The steep blue drop isn't the rank-1 kernel dying off at low $Z$, and the four markers aren't four energy contributions. Each line takes one $1s^2$ ion from its Coulomb energy $E_C$ to its Breit energy $E_B$, changing one ingredient per segment. $P$ and $Q$ are the large and small radial components, and $R_k[f,f]$ is the double radial integral of $f(r_1)f(r_2)$ with kernel $r_<^k/r_>^{k+1}$.

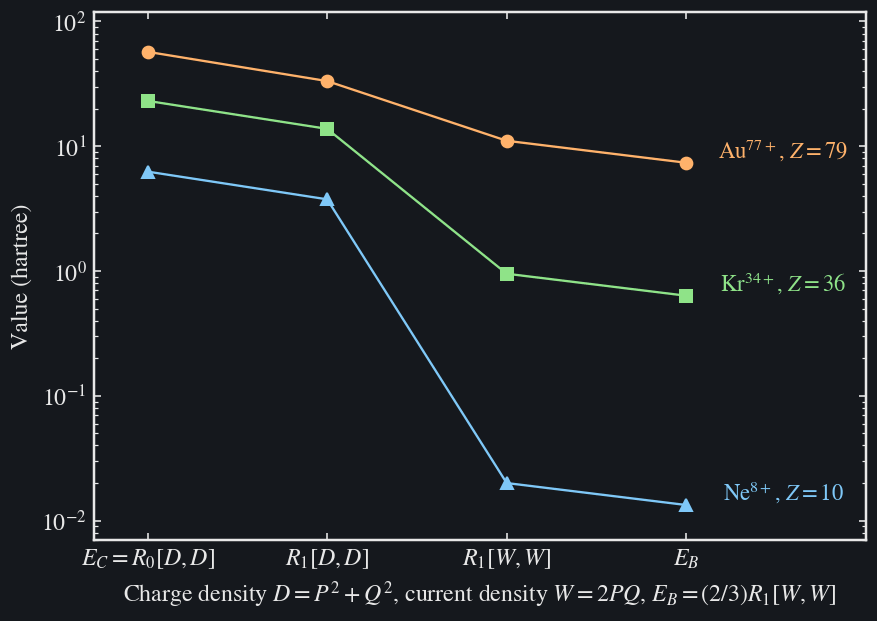

**First segment: the kernel.** Going from $k=0$ to $k=1$ inserts $r_</r_>$ and leaves the charge density alone. All three lines fall almost equally, to about 0.6 of their starting value. The second marker is only a stepping stone: parity forbids a rank-1 Coulomb term between two $s$ orbitals.

**Second segment: the source.** Now the kernel stays and $D$ becomes $W$. This is where the lines fan out. For a point nucleus, the hydrogenic Dirac $1s$ orbital has a constant ratio $Q/P=(\gamma-1)/(Z\alpha)$, with $\gamma=\sqrt{1-(Z\alpha)^2}$. Hence

$$\frac{W}{D}=\frac{2Q/P}{1+(Q/P)^2}=-Z\alpha$$

at every radius, and exactly, not just to leading order. The integral contains $W$ twice, so the drop is $(Z\alpha)^2$. On the orange line I read 33 and 11 hartree; $\sqrt{11/33}\approx0.58$, which is $79/137$. Now divide the two blue markers that bound this segment: the quotient should be close to $(137/10)^2\approx188$.

**Third segment: angle and spin.** The singlet coupling supplies $2/3$, the same for every ion, so these pieces are parallel on the log scale.

Multiplying the three steps gives

$$\frac{E_B}{E_C}\approx0.6\,(Z\alpha)^2\,\frac23=0.4\,(Z\alpha)^2.$$

For gold that is 0.133, against 0.129 from the end markers. The 3% difference belongs entirely to the first segment, since the other two factors are exact here.

All this is first order in the electron interaction; higher orders, nuclear size and recoil, and radiative corrections are left out.